# The one-sixteenth rule: inferring the largest silicon deposit

## Model and readings

A vessel of fixed volume $V$ at $T$ = 1400 K holds solid silicon, hydrogen and a charge of $\mathrm{SiX_4}$, with X = Cl. The model has three premises:

- The gases are ideal, and the species counted are $\mathrm{SiX_4}$, $\mathrm{SiX_2}$, HX and $\mathrm{H_2}$.
- The gas reaches equilibrium with pure solid silicon, some of which remains.
- Hydrogen is in excess, and its partial pressure is held at $h$ = 0.1 bar.

An amount $n$ is expressed as the equivalent gas pressure $nRT/V$. In this measure $p_0$ is the feed of $\mathrm{SiX_4}$, and $D$ is the silicon gained by the solid, negative for etching. The equilibrium partial pressures of $\mathrm{SiX_4}$, $\mathrm{SiX_2}$ and HX are $p_4$, $p_2$ and $y$. The law of mass action gives:

| Reaction | Constant |
|---|---|
| (1) $\mathrm{SiX_4+2H_2\rightleftharpoons Si+4HX}$ | $K_1=y^4/(p_4h^2)$ |
| (2) $\mathrm{Si+SiX_4\rightleftharpoons 2SiX_2}$ | $K_2=p_2^2/p_4$ |
| (3) $\mathrm{SiX_2+H_2\rightleftharpoons Si+2HX}$ | $K_3=y^2/(p_2h)$ |

With this convention $K_1$ and $K_2$ are pressures and $K_3$ is a pure number. Reaction (1) is reaction (2) plus twice reaction (3), so $K_1=K_2K_3^2$ and two constants are independent.

The following readings were made for this exercise and rounded. Their errors are taken as independent, with the standard uncertainties in the last row, and $h$ and $T$ are taken as free of error.

| | Feed $p_0$ (Pa) | HCl pressure $y$ (Pa) | Deposit $D$ (Pa) |
|---|---|---|---|
| Run 1 | 350 | 830 | 93 |
| Run 2 | 1200 | 1610 | −28 |
| Uncertainty | 2 | 10 | 1 |

The unknowns are $K_2$, $K_3$, the largest possible deposit and the feed that produces it.

## Step 1: Count the atoms

> **Predict.** Run 2 has the larger feed, yet it loses silicon. Which product gas accounts for the loss?

Conservation of halogen and of silicon requires

$$4p_0=4p_4+2p_2+y,\qquad D=p_0-p_4-p_2 .$$

Eliminating $p_0$ gives

$$D=\frac y4-\frac{p_2}{2}.$$

Four molecules of HX stand for one silicon atom deposited, and two molecules of $\mathrm{SiX_2}$ stand for one removed. Mass action gives $p_2=y^2/(hK_3)$, so

$$D=\frac y4-\frac{y^2}{2hK_3}.$$

The gain is linear in $y$ and the loss is quadratic. Deposition turns into etching at the **crossover**, $y=hK_3/2$.

## Step 2: Locate the peak

> **Predict.** At what fraction of its crossover value is $y$ when the deposit peaks? What is the corresponding fraction for $p_4$?

Let $s=2y/(hK_3)$, so that $s=1$ at the crossover, and define two pressures,

$$A=\frac{hK_3}{32},\qquad C=\frac{h^2K_3^2}{16K_2}.$$

Using $p_4=p_2^2/K_2$, the equilibrium state becomes

$$y=16As,\qquad p_2=8As^2,\qquad p_4=Cs^4,\qquad D=4As(1-s).$$

Thus $C$ is the crossover value of $p_4$. The parabola $D(s)$ has its maximum at $s=1/2$, where $y$ has half its crossover value. Since $p_4$ goes as $s^4$, this gives the **one-sixteenth rule**, with a star marking the peak:

$$\boxed{p_4^*=\frac{C}{16},\qquad D^*=A=\frac{hK_3}{32}}$$

The height of the peak is independent of $K_2$.

## Step 3: Translate to the feed

> **Predict.** Is the best feed also one sixteenth of the crossover feed?

The halogen balance reads

$$p_0=Cs^4+4As(1+s).$$

The right side rises monotonically from zero for $s>0$. Each feed therefore has one equilibrium state, and the peak against $s$ is also the peak against feed. Setting $s=1/2$ and $s=1$ gives the best feed and the crossover feed:

$$p_0^*=\frac{C}{16}+3\cdot A,\qquad p_0^{\mathrm c}=C+8\cdot A .$$

Their ratio is the mean of $\frac{1}{16}$ and $\frac{3}{8}$ with weights $C$ and $8\cdot A$, so it exceeds $1/16$. The rule concerns the $\mathrm{SiX_4}$ left at equilibrium, whereas the feed also supplies the halogen in HX and $\mathrm{SiX_2}$.

## Step 4: Invert the readings

> **Predict.** Can one run fix both $A$ and $C$, even if it etches?

It can, because the two balances supply the two unmeasured pressures:

$$p_2=\frac y2-2D,\qquad p_4=p_0+D-\frac y2 .$$

Readings are compatible with the model when both results are positive. From $D/y=(1-s)/4$ we then obtain, in turn,

$$s=1-\frac{4D}{y},\qquad A=\frac{y}{16s},\qquad C=\frac{p_4}{s^4}.$$

| | $p_2$ (Pa) | $p_4$ (Pa) | $s$ | $A$ (Pa) | $C$ (Pa) |
|---|---|---|---|---|---|
| Run 1 | 229 | 28 | 0.552 | 94.0 | 302 |
| Run 2 | 861 | 367 | 1.070 | 94.1 | 280 |

Run 1 lies between the peak and the crossover, and run 2 lies beyond the crossover.

## Step 5: Carry the errors through

> **Predict.** Run 1 is nearer to the peak. Does it give the better value of $p_4^*=C/16$?

We work to first order in the reading errors $\delta p_0$, $\delta y$ and $\delta D$. Differentiating the expressions for $s$ and $p_4$ gives

$$\delta s=\frac{(1-s)\,\delta y-4\,\delta D}{y},\qquad \delta p_4=\delta p_0+\delta D-\frac{\delta y}{2}.$$

Insert these into $\delta A/A=\delta y/y-\delta s/s$ and $\delta C/C=\delta p_4/p_4-4\,\delta s/s$:

$$\delta A=\frac{(2s-1)\,\delta y+4\,\delta D}{16s^2},$$

$$\delta C=\frac{\delta p_0}{s^4}-\left[\frac{1}{2s^4}+\frac{4C(1-s)}{sy}\right]\delta y+\left[\frac1{s^4}+\frac{16C}{sy}\right]\delta D .$$

At the peak the first formula reduces to $\delta A=\delta D$, and the HCl error drops out. In the second, an error in $p_4$ is multiplied by $s^{-4}$, which is 16 at the peak and 1 at the crossover.

For independent errors, multiply each coefficient by the uncertainty of its reading and add the squares to get the variance $\sigma^2$.

| | $\partial A/\partial y$ | $\partial A/\partial D$ | $\partial C/\partial p_0$ | $\partial C/\partial y$ | $\partial C/\partial D$ | $\sigma_A$ (Pa) | $\sigma_C$ (Pa) |
|---|---|---|---|---|---|---|---|
| Run 1 | 0.0213 | 0.821 | 10.8 | −6.58 | 21.3 | 0.85 | 72 |
| Run 2 | 0.0622 | 0.219 | 0.764 | −0.337 | 3.37 | 0.66 | 5.0 |

The etching run fixes $C$, and hence $p_4^*$, more than ten times as precisely as run 1. In both runs $p_4$ is a difference of readings with an uncertainty of 5.5 Pa. That is 20 % of $p_4$ in run 1 and 1.5 % in run 2.

The two values of $A$ agree within their combined uncertainty, and so do the two values of $C$. One pair of constants is thus consistent with both runs.

## Step 6: Recover the constants and the best feed

We adopt run 2, which has the smaller uncertainty in both $A$ and $C$. Solving the definitions of Step 2 for the constants gives

$$K_3=\frac{32A}{h},\qquad K_2=\frac{64A^2}{C}.$$

> **Predict.** May the contributions of $\sigma_A$ and $\sigma_C$ be added in squares to find the uncertainty of $K_2$ or of $p_0^*$?

They may not, because $A$ and $C$ share the readings $y$ and $D$ and their errors are correlated. Substitute the expressions of Step 5 into

$$\frac{\delta K_2}{K_2}=\frac{2\,\delta A}{A}-\frac{\delta C}{C},\qquad \delta p_0^*=\frac{\delta C}{16}+3\,\delta A ,$$

collect the coefficient of each reading, and then add in squares. The results for the model are:

| Quantity | Value and standard uncertainty |
|---|---|
| $K_3$ | 0.301 ± 0.002 |
| $K_2$ | (2.02 ± 0.05) kPa |
| Largest deposit $D^*$ | (94.1 ± 0.7) Pa |
| Equilibrium $p_4^*$ | (17.5 ± 0.3) Pa |
| Best feed $p_0^*$ | (300 ± 2) Pa |

The crossover feed is 1.03 kPa. The best feed is 0.29 of it, although the equilibrium $\mathrm{SiCl_4}$ pressures at the two feeds stand in the ratio $1/16$. Holding $h$ constant means replacing the hydrogen bound in HCl, which amounts to $y/2$. At the peak this is the fraction $K_3/8$ of $h$, or 3.8 %.

The readings were generated from the assumed model constants $K_3$ = 0.30 and $K_2$ = 2.0 kPa, by solving the feed equation of Step 3 for $s$ and rounding $y$ and $D$. The inversion recovers both constants within one standard uncertainty. They give a largest deposit of $hK_3/32$ = 93.75 Pa, which also lies within one standard uncertainty of the value inferred from the etching run.

The deposit rises steeply to its peak of 94.1 Pa at a feed of 300 Pa, then falls more slowly and turns into etching at 1.03 kPa. The curve is $D$ against $p_0$ from Steps 2 and 3, at $T$ = 1400 K and $h$ = 0.1 bar, with $A$ and $C$ taken from run 2. It passes through run 2 by construction, and it also meets run 1, just beyond the peak, which was not used to fix it.

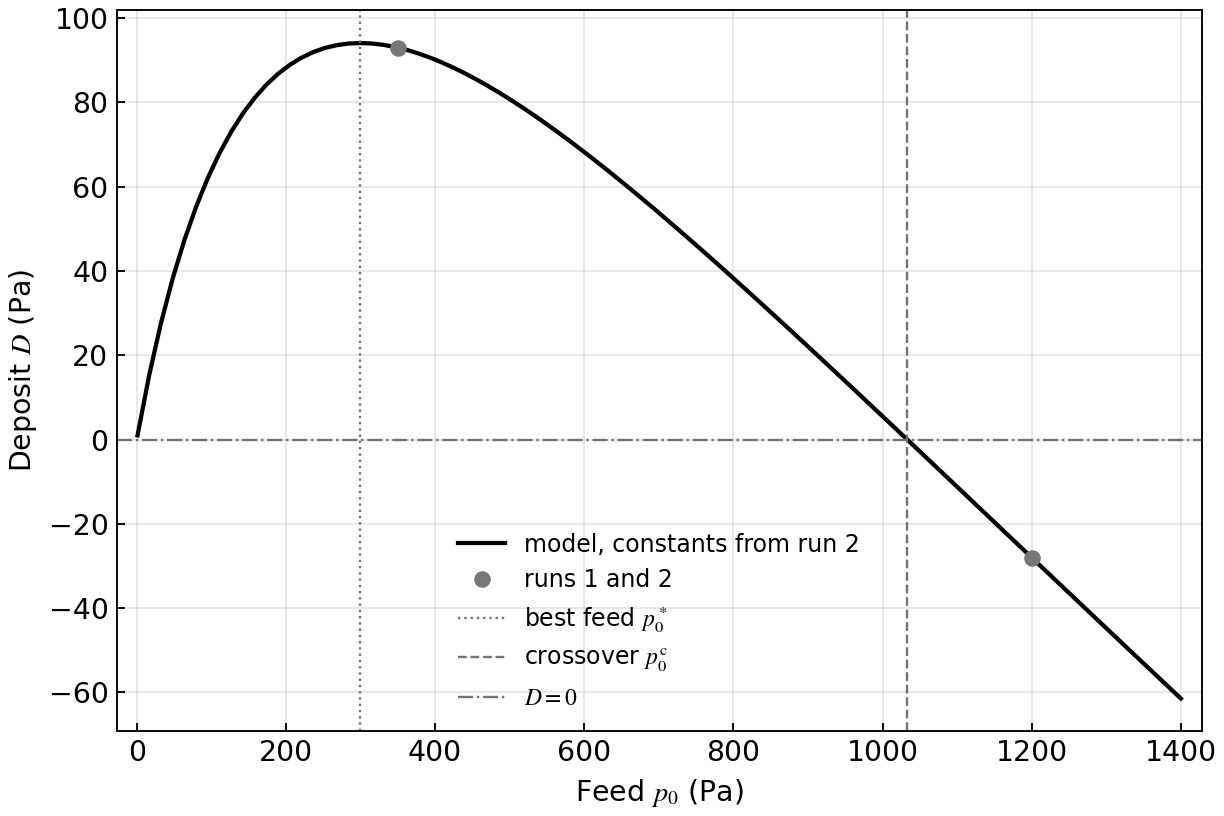

